THE PLASMON FORMULA FOR THE RPA CORRELATION ENERGY

In the random-phase approximation (RPA) the correlation energy is a difference of zero-point energies:

    E_c^RPA = (1/2) Σ_n Ω_n − (1/2) tr A.    (1)

The Ω_n are the positive square roots of the eigenvalues of

    M = (A − B)^(1/2) (A + B) (A − B)^(1/2),    A = Δ + K,    B = K.    (2)

These matrices act on particle–hole pairs of spin orbitals. The diagonal matrix Δ holds the orbital energy differences and K holds the Coulomb integrals between pairs, as defined below.

1. PREMISES AND CONVENTIONS

We use Hartree atomic units: energies are in hartree, lengths in bohr, and ħ = 1. The electrons are nonrelativistic, the nuclei are fixed, the temperature is zero and there is no magnetic field. T is the kinetic energy operator and W is the electron–electron repulsion, with pair potential v(r,r′) = 1/|r − r′|.

Premise 1 (adiabatic connection). For 0 ≤ λ ≤ 1 there is a Hamiltonian

    H_λ = T + V_λ + λW

whose ground-state density ρ(r) does not depend on λ. Here V_λ is the one-body operator of a local, spin-independent potential u_λ(r), and u_1 is the external potential of the physical system. The ground state is nondegenerate and differentiable in λ. Expectation values in it are written ⟨…⟩_λ.

Premise 2 (reference state). At λ = 0 the ground state is a Slater determinant of real spin orbitals φ with definite spin projection and energies ε. Indices i, j label occupied spin orbitals and a, b label empty ones. Every difference ε_a − ε_i is positive.

Premise 3 (RPA). The density response function χ_λ of H_λ is replaced by the solution of the Dyson equation

    χ_λ = χ_0 + λ χ_0 v χ_λ,    (3)

in which products stand for integration over the shared position. The kernel λv has no exchange part, so "RPA" on this page means the direct RPA.

Premise 4 (finite pair space). A finite number N of particle–hole pairs is kept in χ_0, and their Coulomb integrals are finite.

We label pairs by p = (i,a) and q = (j,b). The pair density, summed over the spin coordinate σ, is

    f_p(r) = Σ_σ φ_i(r,σ) φ_a(r,σ).

The two N × N matrices in (2) are the diagonal matrix Δ with entries Δ_p = ε_a − ε_i, and

    K_pq = (ia|jb) = ∫∫ f_p(r) v(r,r′) f_q(r′) d³r d³r′.

K is real and symmetric. It is also positive semidefinite. For real coefficients c_p, the number Σ c_p K_pq c_q is the Coulomb integral of the function Σ c_p f_p with itself. In Fourier space this is an integral of the squared modulus of the transform with the positive weight 4π/κ², where κ is the wave number.

The symbol tr denotes a trace over pair indices. For functions of two positions we write Tr[vχ] = ∫∫ v(r,r′) χ(r′,r) d³r d³r′. The square root of a positive definite matrix is the positive definite root.

2. THE CORRELATION ENERGY AS A COUPLING-CONSTANT INTEGRAL

The correlation energy is defined as the ground-state energy of the physical Hamiltonian minus its expectation value in the reference determinant:

    E_c = ⟨H_1⟩_1 − ⟨H_1⟩_0.

Let E(λ) be the ground-state energy of H_λ, and define

    F(λ) = ⟨T + λW⟩_λ = E(λ) − ∫ u_λ(r) ρ(r) d³r.

The Hellmann–Feynman theorem applies by Premise 1 and gives

    dE/dλ = ⟨W⟩_λ + ∫ (∂u_λ/∂λ) ρ d³r.

Since ρ does not depend on λ, the potential term drops out of the derivative of F, which leaves dF/dλ = ⟨W⟩_λ. The two states in the definition of E_c have the same density and hence the same external potential energy. Therefore E_c = F(1) − F(0) − ⟨W⟩_0, or

    E_c = ∫_0^1 dλ [⟨W⟩_λ − ⟨W⟩_0].    (4)

To express W through density fluctuations, let ρ̂(r) be the density operator and define

    C_λ(r,r′) = ⟨ρ̂(r) ρ̂(r′)⟩_λ − ρ(r) ρ(r′).

The anticommutation rules of the field operators give the two-electron density as C_λ(r,r′) + ρ(r)ρ(r′) − δ(r − r′)ρ(r), and ⟨W⟩_λ is one half of its integral with v. The last two terms do not depend on λ, so they cancel when the two-electron densities at λ and at 0 are subtracted:

    ⟨W⟩_λ − ⟨W⟩_0 = (1/2) Tr[v (C_λ − C_0)].    (5)

3. FLUCTUATIONS FROM THE RESPONSE FUNCTION

H_λ is real, so its eigenstates |m⟩ can be chosen real. Let w_m > 0 be their excitation energies and t_m(r) = ⟨0|ρ̂(r)|m⟩ their transition densities. Inserting a complete set of states in C_λ gives

    C_λ(r,r′) = Σ_m t_m(r) t_m(r′).

The sum runs over excited states, continuum included, because the ground-state term cancels ρ(r)ρ(r′).

The same quantities fix the density response. At the imaginary frequency iω, with ω real, its Lehmann representation is

    χ_λ(r,r′; iω) = − Σ_m t_m(r) t_m(r′) · 2w_m/(w_m² + ω²).    (6)

For any w > 0,

    ∫_0^∞ 2w/(w² + ω²) dω = 2·arctan(ω/w) taken from 0 to ∞ = π.    (7)

Integrating (6) term by term therefore gives the zero-temperature fluctuation–dissipation theorem,

    C_λ = −(1/π) ∫_0^∞ χ_λ(iω) dω.

With (4) and (5) this yields

    E_c = −(1/2π) ∫_0^1 dλ ∫_0^∞ dω Tr[v (χ_λ − χ_0)].    (8)

Here and below 1/2π means 1/(2π). The RPA correlation energy E_c^RPA is defined as (8) evaluated under Premises 3 and 4.

4. THE DYSON EQUATION IN PAIR SPACE

The density is a one-body operator, so the excited determinants it connects to the reference are the single excitations i → a. Their excitation energies are Δ_p and their transition densities are f_p. At λ = 0, equation (6) becomes

    χ_0(r,r′; iω) = − Σ_p f_p(r) P_p(ω) f_p(r′),    P_p(ω) = 2Δ_p/(Δ_p² + ω²).

Let P be the diagonal matrix with entries P_p. It is positive definite by Premise 2. We look for a solution of (3) in the form

    χ_λ(r,r′; iω) = − Σ_pq f_p(r) (Π_λ)_pq f_q(r′).

In the product χ_0 v χ_λ the two minus signs cancel and the position integrals produce K. Equation (3) is therefore satisfied if −Π_λ = −P + λPKΠ_λ, that is, if

    (1 + λPK) Π_λ = P.

Introduce the symmetric matrix Q = P^(1/2) K P^(1/2). It is positive semidefinite because K is, so its eigenvalues μ_1(ω), …, μ_N(ω) are nonnegative. The matrix PK = P^(1/2) Q P^(−1/2) has the same eigenvalues. Hence 1 + λPK is invertible for λ ≥ 0, and

    Π_λ = (P⁻¹ + λK)⁻¹ = P^(1/2) (1 + λQ)⁻¹ P^(1/2).    (9)

This solution of (3) is unique. The difference h of two solutions obeys h = λχ_0 v h. At fixed r′ it is thus a combination Σ c_p f_p(r) with (1 + λPK)c = 0, which forces c = 0.

The trace needed in (8) follows from (9) and the cyclic property:

    Tr[v χ_λ] = − tr(KΠ_λ) = − tr[Q (1 + λQ)⁻¹] = − Σ_l μ_l/(1 + λμ_l).

Setting λ = 0 gives Tr[v χ_0] = − Σ_l μ_l. Thus

    E_c^RPA = (1/2π) ∫_0^1 dλ ∫_0^∞ dω Σ_l [μ_l/(1 + λμ_l) − μ_l].

The integrand is nowhere positive, so Tonelli's theorem allows the two integrals to be exchanged. The μ_l do not depend on λ, and

    ∫_0^1 μ/(1 + λμ) dλ = ln(1 + μ).

Since Σ_l ln(1 + μ_l) = ln det(1 + PK) and Σ_l μ_l = tr(PK), we obtain

    E_c^RPA = (1/2π) ∫_0^∞ dω Σ_l [ln(1 + μ_l) − μ_l]
            = (1/2π) ∫_0^∞ dω [ln det(1 + PK) − tr(PK)].    (10)

P is bounded and falls as 1/ω² at large ω. The logarithm and the trace can therefore be integrated separately.

5. THE FREQUENCY INTEGRAL

Factorising the determinant. With P = 2Δ(Δ² + ω²)⁻¹ we have

    1 + PK = (Δ² + ω²)⁻¹ (Δ² + 2ΔK + ω²).

A similarity transformation makes the frequency-independent part of the second factor symmetric:

    Δ^(−1/2) (Δ² + 2ΔK) Δ^(1/2) = Δ² + 2Δ^(1/2) K Δ^(1/2)
                                = Δ^(1/2) (Δ + 2·K) Δ^(1/2).

Because A − B = Δ and A + B = Δ + 2·K, this is the matrix M of (2). It is the sum of the positive definite matrix Δ² and a positive semidefinite matrix. Its N eigenvalues Ω_n² are therefore positive, and the Ω_n are real. A similarity transformation leaves a determinant unchanged, so

    det(1 + PK) = det(M + ω²)/det(Δ² + ω²).

Taking the logarithm gives

    ln det(1 + PK) = Σ_n ln[(Ω_n² + ω²)/(Δ_n² + ω²)].    (11)

The sum does not depend on how the N values Ω_n are matched with the N values Δ_n.

Integrating the logarithm. For positive α and β define

    G(ω) = ω ln[(α² + ω²)/(β² + ω²)] + 2α arctan(ω/α) − 2β arctan(ω/β).

Its derivative consists of the logarithm and two fractions:

    dG/dω = ln[(α² + ω²)/(β² + ω²)] + (2ω² + 2α²)/(α² + ω²) − (2ω² + 2β²)/(β² + ω²).

The two fractions are equal, so they cancel and G is an antiderivative of the logarithm. At the lower limit G(0) = 0. At large ω the first term of G behaves as (α² − β²)/ω and vanishes, while each arctangent tends to π/2. Hence

    ∫_0^∞ ln[(α² + ω²)/(β² + ω²)] dω = π(α − β).

Applying this to each term of (11) gives

    (1/2π) ∫_0^∞ ln det(1 + PK) dω = (1/2) Σ_n Ω_n − (1/2) tr Δ.    (12)

Integrating the trace. P is diagonal, so tr(PK) = Σ_p P_p K_pp. By (7) each P_p integrates to π, and

    (1/2π) ∫_0^∞ tr(PK) dω = (1/2) tr K.    (13)

Subtracting (13) from (12), as (10) requires, we find

    E_c^RPA = (1/2) Σ_n Ω_n − (1/2) tr(Δ + K) = (1/2) Σ_n Ω_n − (1/2) tr A.

This is (1). It holds under Premises 1 to 4 for any size of K relative to Δ, since no expansion in K was made.

6. THE Ω_n AS MODE FREQUENCIES

From the definitions of P and M,

    P⁻¹ + K = (1/2) Δ^(−1/2) (M + ω²) Δ^(−1/2).

Equation (9) at full coupling then reads

    Π_1 = 2Δ^(1/2) (M + ω²)⁻¹ Δ^(1/2).

Its poles lie at iω = ±Ω_n, so the Ω_n are the RPA excitation energies. They are also the positive eigenvalues of the coupled equations

    AX + BY = ΩX,    BX + AY = −ΩY.

Adding and subtracting these gives (A + B)(X + Y) = Ω(X − Y) and (A − B)(X − Y) = Ω(X + Y). Eliminating X − Y and setting Z = (A − B)^(−1/2)(X + Y) leads to MZ = Ω²Z.

To identify (1) as a zero-point energy, assign to each pair a boson operator b_p, with [b_p, b_q†] = δ_pq, and consider

    H_b = Σ_pq A_pq b_p† b_q + (1/2) Σ_pq B_pq (b_p† b_q† + b_p b_q).    (14)

Write b_p = (x_p + iη_p)/√2, where the coordinates x_p and momenta η_p obey [x_p, η_q] = iδ_pq. Because A is symmetric, the mixed terms of the first sum combine into commutators, and that sum equals (1/2)(xᵀAx + ηᵀAη) − (1/2) tr A. In the second sum the mixed terms cancel, leaving (1/2)(xᵀBx − ηᵀBη). Together,

    H_b = (1/2) ηᵀ(A − B)η + (1/2) xᵀ(A + B)x − (1/2) tr A.

The substitution x = (A − B)^(1/2) y, η = (A − B)^(−1/2) θ preserves the commutators and gives

    H_b = (1/2) θᵀθ + (1/2) yᵀMy − (1/2) tr A.

An orthogonal transformation that diagonalises M separates this into N harmonic oscillators of unit mass and frequencies Ω_n. The ground-state energy of H_b is therefore (1/2) Σ_n Ω_n − (1/2) tr A, which is E_c^RPA.

If B is set to zero at fixed A, then M = A² and the frequencies are the eigenvalues of A, called the Tamm–Dancoff energies. Their sum is tr A. The RPA correlation energy is thus the change in the total zero-point energy of the oscillators when the pair-creating coupling B is switched on. The word "plasmon" in the name of (1) refers to all N of these modes.

7. SIGN AND BOUNDS

For μ ≥ 0,

    ln(1 + μ) − μ = − ∫_0^μ t/(1 + t) dt.

The fraction t/(1 + t) is nonnegative and is at most the smaller of t and 1. So ln(1 + μ) − μ is at most 0, at least −μ²/2, and at least −μ. Inserting these inequalities in (10), and using (13) for the last one, gives

    E^(2) ≤ E_c^RPA ≤ 0    and    −(1/2) tr K ≤ E_c^RPA.    (15)

Here E^(2) is the integral of the −μ²/2 terms, which is the second-order term of (10) in K:

    E^(2) = −(1/4π) ∫_0^∞ tr(PKPK) dω = −(1/4π) Σ_pq K_pq² ∫_0^∞ P_p P_q dω.

Partial fractions and (7) give ∫_0^∞ P_p P_q dω = 2π/(Δ_p + Δ_q), and the case Δ_p = Δ_q follows by continuity. Therefore

    E^(2) = −(1/2) Σ_pq K_pq²/(Δ_p + Δ_q).    (16)

8. CLOSED SHELLS

Suppose that the two spin directions have the same spatial orbitals, occupations and kept pairs. Let D be the diagonal matrix of energy differences and k the matrix of integrals (ia|jb), both now indexed by pairs of spatial orbitals.

A pair whose hole and particle have opposite spin projections has f_p = 0 and thus a zero row and column in K. It has Ω = Δ_p = A_pp and contributes nothing to (1).

The other pairs come in an up-spin and a down-spin copy with the same pair density, so each of the four spin blocks of K equals k. Change to the combinations (up + down)/√2, the singlets, and (up − down)/√2, the triplets with zero spin projection. K becomes block diagonal, with 2k in the singlet block and 0 in the triplet block. The triplets then drop out of (1) in the same way as the spin-flip pairs. The singlets have A = D + 2k and B = 2k, so

    E_c^RPA = (1/2) Σ_n Ω_n − (1/2) tr(D + 2k),    (17)

where the Ω_n² are now the eigenvalues of D² + 4D^(1/2) k D^(1/2).

9. ILLUSTRATION: THE VALENCE PAIR OF Li₂ IN A MINIMAL BASIS

The model has two valence electrons and one real s function on each of two nuclei. The cores are left out. We take normalised Gaussians centred at the nuclear positions R₁ and R₂,

    s₁(r) = (2ζ/π)^(3/4) exp(−ζ|r − R₁|²),

and likewise s₂. Their bonding and antibonding combinations serve as the occupied and the empty orbital of Premise 2:

    σg = (s₁ + s₂)/√(2(1 + S)),    σu = (s₁ − s₂)/√(2(1 − S)).

With R = |R₁ − R₂|, completing the square in the overlap integral gives S = exp(−ζR²/2).

Three parameters are assumed: the distance R = 5 bohr, the exponent ζ = 0.05 bohr⁻², and the orbital gap D = ε(σu) − ε(σg) = 0.08 hartree. All numbers below belong to this model and are not properties of the real molecule.

The Coulomb integral. There is one spatial pair, σg → σu, with pair density

    f = σg σu = (s₁² − s₂²)/(2√(1 − S²)).

Let U be the Coulomb integral of s₁² with itself and J that of s₁² with s₂². Then

    k = (2U − 2J)/(4(1 − S²)) = (U − J)/(2(1 − S²)).

Each density s² has the Fourier transform exp(−κ²/(8ζ)) times a phase that fixes its centre. With the weight 4π/κ² and the angular integration done,

    J = (2/π) ∫_0^∞ exp(−κ²/(4ζ)) sin(κR)/(κR) dκ = erf(R√ζ)/R.

The limit R → 0 of this expression gives U = 2√(ζ/π).

The correlation energy. The matrices in (17) are now single numbers, so

    Ω = √(D² + 4Dk),    E_c^RPA = (Ω − D − 2k)/2 = −(Ω − D)²/(4D).    (18)

The last form follows on substituting k = (Ω² − D²)/(4D). The assumed parameters give S = 0.5353 and the following energies:

    U = 0.25231 hartree
    J = 0.17723 hartree
    k = 0.05262 hartree
    Tamm–Dancoff energy D + 2k = 0.18523 hartree
    RPA singlet energy Ω = 0.15244 hartree

The coupling B lowers the singlet frequency by 0.03279 hartree. Half of this lowering is the gain in zero-point energy:

    E_c^RPA = -0.016397 hartree = −0.446 eV.

Two checks. In (10) the one nonzero eigenvalue is μ = 4Dk/(D² + ω²), and numerical integration over ω gives -0.016397 hartree. Diagonalising (14) for the singlet mode, with A = D + 2k and B = 2k in the 20 lowest boson number states, gives a lowest eigenvalue of -0.016397 hartree. Both agree with (18).

Comparison with the bounds. In the spin-orbital form (16) there are four nonzero terms, each with K_pq = k and Δ_p + Δ_q = 2D. Thus E^(2) = −k²/D = -0.03461 hartree, which is 2.11 times E_c^RPA. The other lower bound in (15) is −(1/2) tr K = −k = -0.05262 hartree. The result lies above both bounds and below zero.

Expanding Ω = D√(1 + 4k/D) in powers of k gives a binomial series, which converges for 4k/D < 1 and diverges for 4k/D > 1. The model has 4k/D = 2.63. Its order-by-order expansion of the RPA energy therefore diverges, while the plasmon formula gives the finite value −0.446 eV.

The expansion of (18) in powers of k is compared with the full result in the figure, which shows the energies in units of D as functions of the only remaining parameter, 4k/D. The sums through second, third and fourth order follow the plasmon formula at weak coupling, but at the model's value 4k/D = 2.63 they fall alternately below and above it, each farther away than the last. The full result stays below zero and above both lower bounds, E^(2) and −k, at every positive coupling.

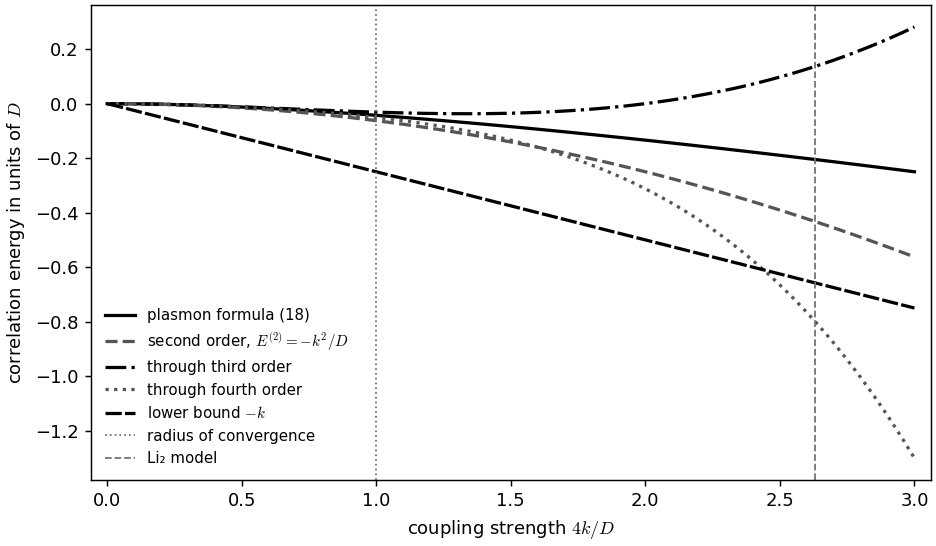

